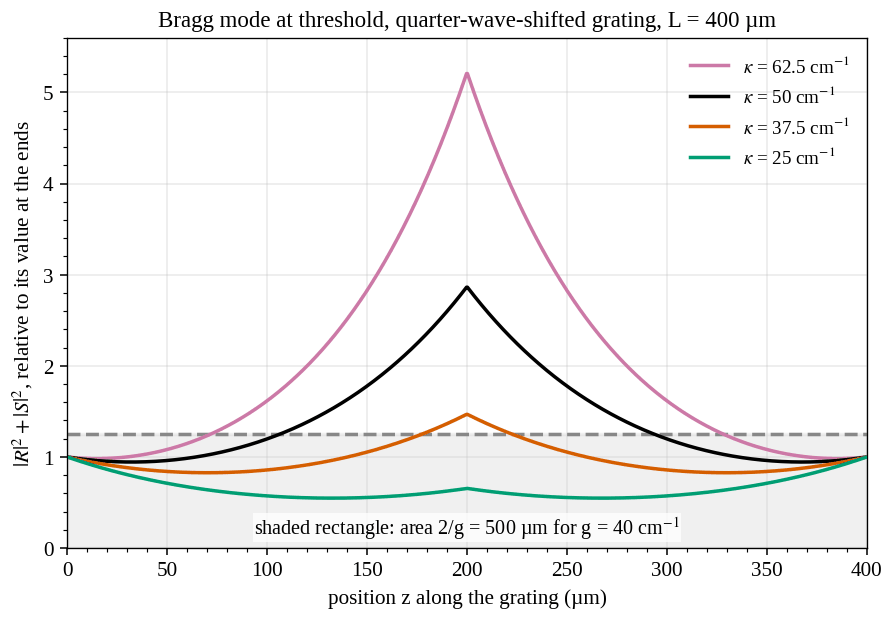

The manuscript recommends $\kappa = 50\ \mathrm{cm^{-1}}$ for a 400 µm quarter-wave-shifted laser whose active layer can supply a net power gain of at most $40\ \mathrm{cm^{-1}}$. I agree with the choice among the four couplings drawn. The further conclusion, that this laser stays single-mode at its working power, does not follow from the figure.

The choice can be checked by area. $R$ and $S$ are the right- and left-going amplitudes, and the ends do not reflect, so in the plotted units each end emits 1. In the steady state, gain must replace what leaves: $g$ times the area under a curve equals 2. A coupling is therefore admissible if its curve encloses at least as much area as the shaded rectangle.

For the black curve, compare the cap above the dashed line with the two gaps below it: the cap is larger. Reading the curve at the five grid lines from 0 to 200 µm, applying Simpson's rule and doubling gives about 570 µm, hence $g \approx 2/(0.057\ \mathrm{cm}) \approx 35\ \mathrm{cm^{-1}}$. The same comparison of cap and gaps rules out the orange curve, and the teal one has no cap at all.

Pink also passes, with gain to spare. The argument against it lies at $z = 200$ µm. Since all curves are scaled to the same emission, the ratio of the pink and black peaks shows how much more light the stronger grating stores at the centre for the same output, if the threshold shapes are kept. That light depletes the gain locally, so black is the more cautious choice.

"More cautious" is not yet "single-mode". These are coupled-wave solutions at threshold, with gain assumed uniform along $z$. The black profile is itself far from uniform, so above threshold it will undermine that assumption: carriers are consumed fastest near the shift, which changes both the gain and the refractive index there. A neighbouring mode with its light distributed differently may then gain ground on the Bragg mode. No neighbouring mode is plotted, so neither its initial handicap nor its later course can be judged.

I ask the authors to supply, for $\kappa = 50$ and $62.5\ \mathrm{cm^{-1}}$:

1. the threshold gains and intensity profiles of the nearest side modes;
2. a calculation above threshold in which carrier density, gain, index and field are solved together along $z$, followed up to the intended output power;
3. the remaining gain margin of the side modes at that power.

Measured spectra up to the working current, from devices with these couplings, could test the claim directly. Until one or the other is available, the recommendation should read: "Of the four couplings considered, $50\ \mathrm{cm^{-1}}$ reaches threshold within the available gain with the lower central peak."